# Dopant-induced threshold variance by the adjoint impedance-field method

For dopants that form a Poisson point process, and to first order in their fluctuation, the threshold voltage $V_T$ of a transistor has the variance

$$\sigma_{V_T}^2=\int N(\mathbf r)\,G(\mathbf r)^2\,d^3r ,$$

where $N$ is the mean dopant density and $G(\mathbf r)$ is the threshold shift per dopant added at $\mathbf r$. Sections 1 to 6 derive this formula for a discretised device and show that one linear solve with the transposed Jacobian gives $G$ at all mesh nodes. Section 7 evaluates it for a model MOSFET.

## 1. Premises and conventions

The elementary charge is $q>0$ and the thermal voltage is $U=k_BT/q$. Vectors are columns, and the derivative of a scalar with respect to a vector is a row.

**P1. Device equations.** Box integration of Poisson's equation and the stationary continuity equations gives a square system

$$F(u,V,d)=0 .$$

The vector $u$ holds all unknowns, $V$ is the gate voltage, and $d_i$ is the number of donors assigned to node $i$. The other terminal voltages are fixed. The Poisson row of node $i$ is written as outgoing displacement flux minus enclosed charge. Each donor is singly ionised, so this row contains the term $-qd_i$. Mobilities and boundary data are taken to be independent of the fluctuations of $d$. Hence

$$\frac{\partial F}{\partial d}=-qB ,$$

where $B$ is the matrix of zeros and ones that places $d_i$ in the Poisson row of node $i$. A node with prescribed potential has a zero column in $B$.

**P2. Charge assignment.** A donor at $\mathbf r$ gives the fraction $\chi_i(\mathbf r)\ge0$ of its charge to node $i$, with $\sum_i\chi_i(\mathbf r)=1$. For $\nu$ donors at $\mathbf r_1,\dots,\mathbf r_\nu$,

$$d_i=\sum_{k=1}^{\nu}\chi_i(\mathbf r_k).$$

**P3. Statistics.** The donors form a Poisson point process of density $N(\mathbf r)$. That is, $\nu$ is Poisson distributed with finite mean $m=\int N\,d^3r$, and for given $\nu$ the positions are independent, each with probability density $N/m$. The *nominal device* has the mean donor numbers

$$\bar d_i=\int N\chi_i\,d^3r .$$

**P4. Threshold.** $V_T$ is the gate voltage at which the drain current $I(u,V)>0$ equals a fixed value $I_T$:

$$H(u,V)\equiv U\ln\frac{I(u,V)}{I_T}=0 .$$

**P5. Regularity.** The nominal device has a threshold solution $(u_0,V_{T0})$, near which $F$ and $H$ are twice continuously differentiable. At this solution the Jacobian $J=\partial F/\partial u$ is nonsingular and the transconductance $g_m=dI/dV$ is not zero.

"First order" means that $V_T$ is replaced by its Taylor polynomial of degree one in $\delta d=d-\bar d$. All derivatives below are evaluated at the nominal threshold solution.

## 2. Linearisation at threshold

Since $J$ is nonsingular, the implicit function theorem gives a local solution $u(V,d)$. With $F_V=\partial F/\partial V$, differentiation of $F=0$ yields

$$J\,\delta u+F_V\,\delta V-qB\,\delta d=0 ,$$

and therefore

$$\delta u=J^{-1}\left(qB\,\delta d-F_V\,\delta V\right). \tag{1}$$

Write $H_u=\partial H/\partial u$ and $H_V=\partial H/\partial V$. Inserting (1) into $\delta H=H_u\,\delta u+H_V\,\delta V$ gives

$$\delta H=q\,H_uJ^{-1}B\,\delta d+s\,\delta V,\qquad s=H_V-H_uJ^{-1}F_V . \tag{2}$$

Setting $\delta d=0$ shows that $s$ is the total derivative of $H$ with respect to the gate voltage. By P4 it equals $Ug_m/I_T$, which is not zero by P5. A second use of the implicit function theorem then gives a twice differentiable threshold $V_T(d)$. The perturbed device is at threshold when $\delta H=0$, so

$$V_T-V_{T0}=\sum_iG_i\,\delta d_i+O(|\delta d|^2),\qquad G_i=-\frac{q}{s}\,H_uJ^{-1}Be_i , \tag{3}$$

where $e_i$ is the $i$th unit vector. Evaluated from right to left, (3) needs the solution of one linear system with right-hand side $Be_i$ for every node.

## 3. The adjoint solve

The same row $H_uJ^{-1}$ occurs in every $G_i$ and in $s$. Call it $y^{\mathsf T}$. Multiplying $y^{\mathsf T}=H_uJ^{-1}$ by $J$ from the right and transposing gives the adjoint equation

$$\boxed{J^{\mathsf T}y=H_u^{\mathsf T}} \tag{4}$$

Its right-hand side does not depend on where the donor is added. Substitution into (2) and (3) gives

$$\boxed{G_i=-\frac{q\,(B^{\mathsf T}y)_i}{s},\qquad s=H_V-y^{\mathsf T}F_V} \tag{5}$$

The number $(B^{\mathsf T}y)_i$ is the component of $y$ that belongs to the Poisson row of node $i$. One solution of (4) and one scalar product therefore give $G_i$ at all nodes.

The sign can be read from (2). At fixed gate voltage an added donor changes $H$ by $q(B^{\mathsf T}y)_i$. If it raises the current and $s>0$, the gate voltage must fall to restore $I_T$, so that $G_i<0$.

## 4. The impedance field

By P2, one donor added at $\mathbf r$ changes $d_i$ by $\chi_i(\mathbf r)$. By (3), its first-order threshold shift is

$$G(\mathbf r)=\sum_iG_i\,\chi_i(\mathbf r). \tag{6}$$

This function, with the dimension of a voltage, is the impedance field of the threshold. The linear term of (3), denoted $\delta V_T$, becomes with P2 and P3

$$\delta V_T=\sum_iG_i\,(d_i-\bar d_i)=X-\int NG\,d^3r,\qquad X=\sum_{k=1}^{\nu}G(\mathbf r_k). \tag{7}$$

The integral is a constant, so $\delta V_T$ and $X$ have the same variance.

## 5. The variance

Define the moments of $G$ for a single donor,

$$g_1=\frac1m\int NG\,d^3r,\qquad g_2=\frac1m\int NG^2\,d^3r .$$

First hold $\nu$ fixed. The square $X^2$ contains $\nu$ terms $G(\mathbf r_k)^2$, each with mean $g_2$. It also contains $\nu(\nu-1)$ products belonging to two different donors, each with mean $g_1^2$ because the positions are independent. Thus

$$\langle X\rangle_\nu=\nu g_1,\qquad \langle X^2\rangle_\nu=\nu g_2+\nu(\nu-1)g_1^2 . \tag{8}$$

Next average over $\nu$. The Poisson distribution has $\langle\nu\rangle=m$ and

$$\langle\nu(\nu-1)\rangle=e^{-m}\sum_{\nu=2}^{\infty}\frac{m^\nu}{(\nu-2)!}=m^2 .$$

It follows that $\langle X\rangle=mg_1$ and $\langle X^2\rangle=mg_2+m^2g_1^2$. By (7), the first-order shift has zero mean. In the variance $\langle X^2\rangle-\langle X\rangle^2$ the terms in $g_1^2$ cancel and leave $mg_2$:

$$\boxed{\sigma_{V_T}^2=\int N(\mathbf r)\,G(\mathbf r)^2\,d^3r} \tag{9}$$

This is the required result, valid to first order under P1 to P5.

Two consequences follow from the same steps.

- **Fixed donor number.** If every device contains the same whole number $\nu=m$ of donors, (8) gives the variance $m(g_2-g_1^2)$. This lies below (9) by $\left(\int NG\,d^3r\right)^2/m$.
- **Acceptors.** A singly ionised acceptor enters the Poisson row with the opposite sign and shifts the threshold by $-G(\mathbf r)$. The variances of independent populations add. For independent Poisson populations of donors and acceptors, (9) therefore holds with $N=N_D+N_A$, while $G$ is computed for the nominal device with the net doping $N_D-N_A$.

## 6. Evaluation on the mesh

Inserting (6) into (9) gives

$$\sigma_{V_T}^2=\sum_{i,j}K_{ij}G_iG_j,\qquad K_{ij}=\int N\chi_i\chi_j\,d^3r .$$

The matrix $K$ is symmetric, has no negative entries, and has the row sums $\sum_jK_{ij}=\bar d_i$ by P2. Expanding the square on the right-hand side verifies the identity

$$\sum_i\bar d_iG_i^2-\sigma_{V_T}^2=\frac12\sum_{i,j}K_{ij}\,(G_i-G_j)^2\ge0 .$$

The nodal sum $\sum_i\bar d_iG_i^2$ is thus an upper bound on the first-order variance. In *box assignment*, $\chi_i$ is 1 inside cell $i$ and 0 outside. Then $K$ is diagonal, the right-hand side vanishes, and

$$\sigma_{V_T}^2=\sum_i\bar d_i\,G_i^2 . \tag{10}$$

## 7. Numerical illustration

### Model

Consider a model of an InGaAs-channel MOSFET with Si donors in its source and drain extensions. The semiconductor is a bar of width 50 nm and thickness 5 nm, with cross-section $A$. The potential $\psi$ is taken to be uniform over each cross-section and is measured from that of the neutral source.

The bar is divided into 22 cells of length $h$ = 2 nm, with box assignment. Cells 1 to 6 form the source extension and cells 17 to 22 the drain extension. Cells 7 to 16 form the undoped channel, of length $L$ = 20 nm. The temperature is 300 K and the drain voltage is $V_D$ = 0.3 V.

The following parameters are assumed, and all results below are those of this model on this mesh.

| Assumed parameter | Value |
|---|---|
| Mean donor density in the extensions, $N_0$ | 2 × 10¹⁹ cm⁻³ |
| Relative permittivity, $\varepsilon/\varepsilon_0$ | 14 |
| Screening length in the extensions, $\ell$ | 3 nm |
| Gate coupling length, $\lambda$ | 6 nm |
| Current ratio $I_0/I_T$, with $I_0$ defined below | 10⁴ |

An extension cell holds on average $\bar d_i=N_0Ah$ = 10 donors. The capacitance between neighbouring cells is $C=\varepsilon A/h$, which gives $q/C$ = 10.3 mV.

### Poisson rows

The electrostatics of the model rests on three premises.

- The electrons in an extension screen linearly. Their charge in cell $i$ is $-q\bar d_i-Ca_i(\psi_i-V_i)$, where $a_i=h^2/\ell^2$, with $V_i=0$ in the source and $V_i=V_D$ in the drain.
- A channel cell sends the displacement flux $Ca_i(\psi_i-V_i)$ to the gate, where $a_i=h^2/\lambda^2$ and $V_i=V$. This fixes the zero of the gate voltage. The charge of the channel electrons is omitted.
- No displacement flux leaves through the other outer faces.

Flux minus charge in cell $i$ is then

$$F_i=C\Big[\sum_{j\sim i}(\psi_i-\psi_j)+a_i(\psi_i-V_i)\Big]-q\,(d_i-\bar d_i)=0 , \tag{11}$$

where $j\sim i$ runs over the neighbours of cell $i$. Write $\partial F_i/\partial\psi_j=CM_{ij}$. The symmetric matrix $M$ has $-1$ on its two off-diagonals, and its diagonal entry is $a_i$ plus the number of neighbours. It is positive definite, since

$$\psi^{\mathsf T}M\psi=\sum_{i=1}^{21}(\psi_{i+1}-\psi_i)^2+\sum_{i=1}^{22}a_i\psi_i^2 .$$

### Current row

The channel electrons are taken to be nondegenerate, with constant mobility $\mu$ and no recombination. Their density is $n=n_*e^{(\psi-\phi)/U}$ with constant $n_*$. The quasi-Fermi potential $\phi$ rises from 0 at the source junction, $x=0$, to $V_D$ at the drain junction, $x=L$.

The drift-diffusion current $I=q\mu An\,d\phi/dx$ is independent of $x$. Multiplying by $e^{-\psi/U}$ and integrating over the channel gives

$$I\int_0^Le^{-\psi/U}dx=q\mu An_*U\left(1-e^{-V_D/U}\right)\equiv I_0L .$$

Discretise the integral by the midpoint rule and introduce the unknown $z=U\ln(I/I_T)$. The last device equation is then

$$F_z=z+U\ln\Big(\frac1{10}\sum_{i=7}^{16}e^{-\psi_i/U}\Big)-U\ln\frac{I_0}{I_T}=0 , \tag{12}$$

and the threshold condition is $H=z=0$. Equation (11) makes each $\psi_i$ a linear function of $V$ plus a constant. Equation (12) with $z=0$ is therefore one scalar equation for $V$. For the nominal device its root is $V_{T0}$ = −0.394 V.

### Adjoint solution

Differentiating (12) gives $\partial F_z/\partial\psi_i=-w_i$, where

$$w_i=\frac{e^{-\psi_i/U}}{\sum_{j=7}^{16}e^{-\psi_j/U}}$$

in the channel and $w_i=0$ elsewhere. These weights sum to 1. Their centroid lies 8.25 nm from the source junction, nearer to the source than to the drain.

With $u=(\psi_1,\dots,\psi_{22},z)^{\mathsf T}$, the Jacobian and the adjoint equation (4) are

$$J=\begin{pmatrix}CM&0\\-w^{\mathsf T}&1\end{pmatrix},\qquad \begin{pmatrix}CM&-w\\0&1\end{pmatrix}\begin{pmatrix}y_\psi\\y_z\end{pmatrix}=\begin{pmatrix}0\\1\end{pmatrix}.$$

The Jacobian is nonsingular because $M$ is. It is not symmetric, and solving with $J$ in place of $J^{\mathsf T}$ would give the false result $y_\psi=0$.

The adjoint equation gives $y_z=1$ and $y_\psi=p/C$, where $Mp=w$. Here $H_V=0$, and $F_V$ equals $-Ch^2/\lambda^2$ in the channel rows and zero in the others. Equation (5) becomes

$$s=\frac{h^2}{\lambda^2}\sum_{i=7}^{16}p_i,\qquad G_i=-\frac qC\,\frac{p_i}{s} .$$

The solution has $s$ = 0.721, which is not zero, as P5 requires. The impedance field in the extensions is tabulated below, beginning at the junctions.

| Source cell | $G_i$ (mV) | Drain cell | $G_i$ (mV) |
|---|---|---|---|
| 6 | −2.79 | 17 | −1.54 |
| 5 | −1.45 | 18 | −0.803 |
| 4 | −0.760 | 19 | −0.420 |
| 3 | −0.406 | 20 | −0.224 |
| 2 | −0.232 | 21 | −0.128 |
| 1 | −0.160 | 22 | −0.0886 |

All entries are negative: a donor added to either extension lowers the threshold.

The decay away from the junction follows from the adjoint equation. In the source extension $w_i=0$, so

$$p_{i+1}+p_{i-1}=\left(2+\frac{h^2}{\ell^2}\right)p_i ,$$

with $p_0=p_1$ representing the closed end. The solution is $p_i\propto\cosh[(i-\tfrac12)\kappa]$ with $\cosh\kappa=1+h^2/(2\ell^2)$. The decay length is $h/\kappa$ = 3.05 nm, and the drain extension obeys the mirror image of this law.

The distance $\xi$ from the junction is varied in the plot, which shows $-G_i$ at the cell centres of both extensions for $\ell$ = 3 nm, $\lambda$ = 6 nm and $V_D$ = 0.3 V. The adjoint values lie on the cosh law, scaled to the cell that adjoins the channel, which falls almost exponentially near the junction and flattens towards the closed end. On the logarithmic axis the two curves are parallel: a donor in the source lowers the threshold 1.81 times as much as one at the same distance in the drain.

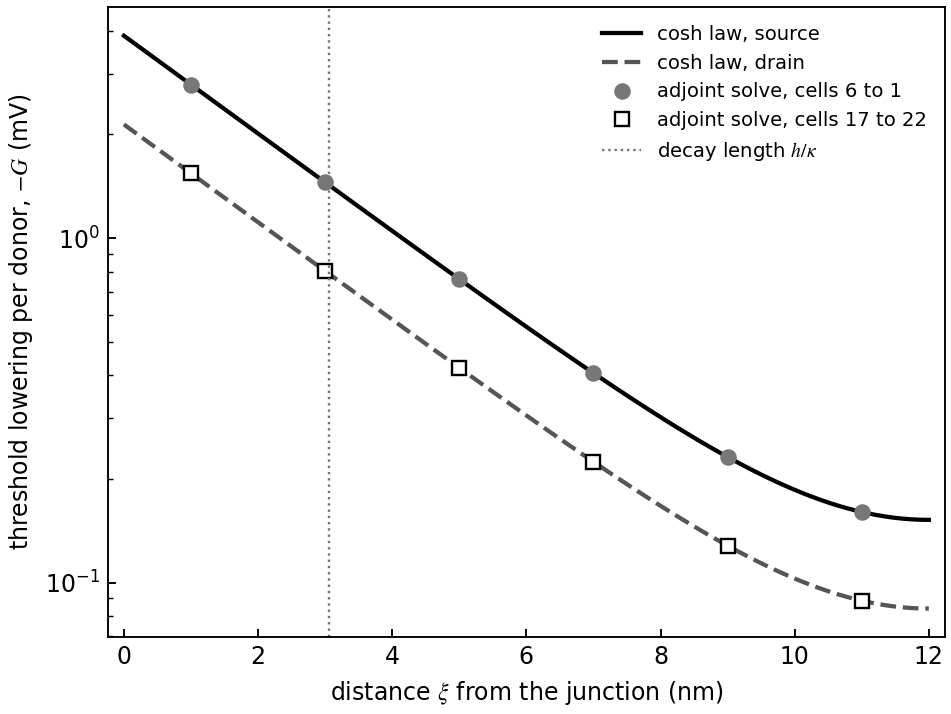

### Variance and direct check

Equation (10) gives

$$\sigma_{V_T}^2=\frac{q^2N_0h^3}{\varepsilon^2As^2}\sum_{i\in\text{extensions}}p_i^2 .$$

At fixed $I_0/I_T$, neither $p$ nor $s$ depends on $A$, so $\sigma_{V_T}\propto A^{-1/2}$. For the stated cross-section,

**$\sigma_{V_T}$ = 11.8 mV.**

The source extension supplies 76.6 % of the variance. The two cells that adjoin the channel together supply 72.6 %.

As a check, solve the nonlinear threshold problem (11), (12) again with changed donor numbers. One donor added to cell 6 shifts the threshold by −2.76 mV, against the adjoint value $G_6$ = −2.79 mV.

A second check involves all extension cells at once. By (3) and (10), the patterns $\delta d_i=\pm\bar d_iG_i/\sigma_{V_T}$ have the first-order shifts $\pm\sigma_{V_T}$. The nonlinear solutions give 12.1 mV and −11.6 mV. In all three cases the nonlinear shift differs from the adjoint prediction by less than 5 %.